Separating ballistic and interface resistance in a two-reservoir contact calculation

An atomistic transport calculation for a metal–semiconductor contact joins two semi-infinite leads at an interface and gives the probability that an electron crosses it. The task here is to turn this probability into a specific contact resistivity and to split the result into a ballistic part and a part due to reflection.

Premises and conventions

The example is a model contact of NiGe on n-Ge with mean transmission T̄ = 0.2. The semiconductor holds 10²⁰ electrons per cm³ in an assumed number of 4 equal, spherical valleys. The temperature is zero, the bias V is small, and scattering at the interface is elastic. Each lead is fed by a reservoir that absorbs every electron reaching it.

• q > 0 is the elementary charge. Currents are given as magnitudes.
• A mode is a transverse wavevector k∥ in one valley at which the semiconductor has a state at the Fermi energy moving towards the interface. M is the number of such modes per area and per spin. Factors of 2 for spin are written out.
• T(k∥) is the probability that an electron in a mode enters the metal, summed over all metal modes. T̄ is the average of T(k∥) over the M semiconductor modes.
• The metal has at least M modes per area and spin, so T̄ = 1 is allowed.
• ρ = V/J, where J is the current density and qV is the difference between the electrochemical potentials of the two reservoirs.

A wrong attempt

The following argument is wrong, and so is its result.

(W1) The two-reservoir calculation gives J/V = (2q²/h) M T̄, so its resistivity is h/(2q²MT̄).

(W2) This is the resistivity of the interface alone. The semiconductor also has a finite number of modes, and its Sharvin resistivity h/(2q²M) stands in series with the interface.

(W3) The contact resistivity is therefore

ρ_wrong = h/(2q²MT̄) + h/(2q²M) = h(1 + T̄)/(2q²MT̄).

For the model contact this gives 2.97 × 10⁻⁹ Ω cm².

The symptom

Let the interface become perfectly transparent, T̄ = 1. The formula in (W3) then gives h/(q²M), twice the Sharvin resistivity.

The same limit can be built without any metal. Take a uniform, ballistic semiconductor between two reservoirs and call an imaginary plane inside it the interface. Every mode crosses the plane, so (W1) gives h/(2q²M) for the whole structure. Drawing the plane cannot change the current, yet (W3) doubles the resistance.

The faulty line

Line (W1) is correct. The fault lies in the first sentence of (W2). The voltage in (W1) is measured between the reservoirs, so the resistivity in (W1) already contains the limit set by the finite number of modes. Adding h/(2q²M) counts that limit twice.

The mended derivation

Step 1: current in one mode. For one transverse mode, the states moving towards the interface have density dk/(2π) per length and per spin, and velocity v = (1/ħ) dE/dk. With both spins, the current they carry in an energy interval dE is

2q v dk/(2π) = (2q/h) dE.

The velocity has cancelled against the density of states.

Step 2: current through the interface. In the energy window qV between the two electrochemical potentials, one reservoir fills its outgoing states and the other leaves its own empty. Below the window both reservoirs fill their states, and the opposing currents cancel, as they do in equilibrium. For small V, the mode count and the transmission are constant across the window. Summing over modes gives

J = (2q/h) M T̄ qV.

The modes conduct in parallel, which is why the arithmetic mean of T(k∥) enters.

Step 3: total resistivity. Dividing V by J gives

ρ = h/(2q²MT̄).

Step 4: separation. The reference is the same pair of reservoirs with every semiconductor mode fully transmitted. Setting T̄ = 1 gives the Sharvin part

ρ_S = h/(2q²M).

The remainder is the excess due to reflection:

ρ_ex = ρ − ρ_S = h(1 − T̄)/(2q²MT̄).

It vanishes at T̄ = 1, as the imaginary plane requires. The Sharvin part may be added to ρ_ex, which restores ρ. It may not be added to ρ.

Why the excess is the part that adds

Consider two reflecting planes in series, with transmissions t₁ and t₂ that are the same for all modes. Let each mode keep its identity, let both sides of each plane have M modes, and let phases between the planes average out, so that probabilities add. For unit incident flux, the forward flux a between the planes obeys

a = t₁ + (1 − t₁)(1 − t₂)a.

The second term is the flux reflected at the second plane and then again at the first. The total transmission is t = t₂a, hence

1/t = 1/t₁ + 1/t₂ − 1,

(1 − t)/t = (1 − t₁)/t₁ + (1 − t₂)/t₂.

Multiplying the last line by h/(2q²M) shows that the excess resistivities of the two planes add. The total is their sum plus one Sharvin term. Adding two complete two-reservoir resistivities would include that term twice, which is the fault of (W2) in another form.

Numbers for the model contact

A sphere of radius k_F in each of g valleys holds n = g k_F³/(3π²) electrons per volume, including spin. Thus

k_F = (3π²n/g)^(1/3) = 0.905 nm⁻¹.

Seen along the transport direction, each sphere projects onto a disc of area πk_F². One mode occupies (2π)² of transverse wavevector space per unit of contact area, so

M = g πk_F²/(2π)² = g k_F²/(4π) = 0.260 nm⁻².

The effective mass does not appear once n and g are fixed. The resistivities follow:

Sharvin part ρ_S: 4.96 × 10⁻¹⁰ Ω cm²
Reflection excess ρ_ex: 1.98 × 10⁻⁹ Ω cm²
Correct total ρ: 2.48 × 10⁻⁹ Ω cm²
Wrong total ρ_wrong: 2.97 × 10⁻⁹ Ω cm²

These values belong to the model, since they rest on the assumed valleys.

Size of the error

The absolute error is one Sharvin resistivity,

ρ_wrong − ρ = h/(2q²M),

whatever the transmission. Relative to the correct total it is

(ρ_wrong − ρ)/ρ = T̄.

In the model contact the slip therefore overstates the contact resistivity by 20 %. This percentage depends on T̄ alone and does not rest on the assumed valleys. At fixed M, a more transparent interface lowers the correct resistivity while the absolute error stays the same, so the relative error grows, reaching 100 % at T̄ = 1.

The curves for ρ_wrong and ρ stay one Sharvin resistivity apart while both fall with rising T̄. They are plotted together with ρ_ex, all divided by ρ_S, at fixed M. At T̄ = 1 the excess vanishes and the correct total meets ρ_S, whereas the wrong total ends at twice that value.

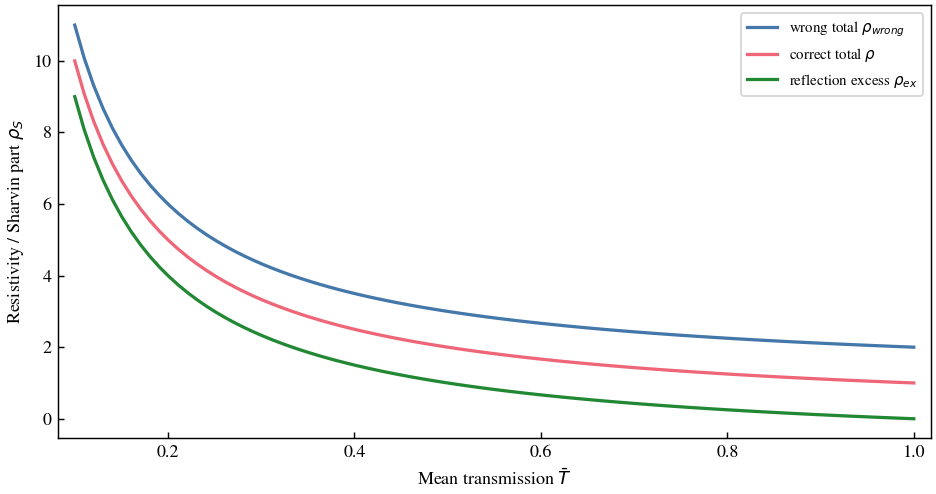

The correct separation also shows what a better interface can gain. With M fixed, raising T̄ from 0.2 to 1 removes ρ_ex, which is 80 % of the total. The remaining ρ_S can be lowered only by increasing M.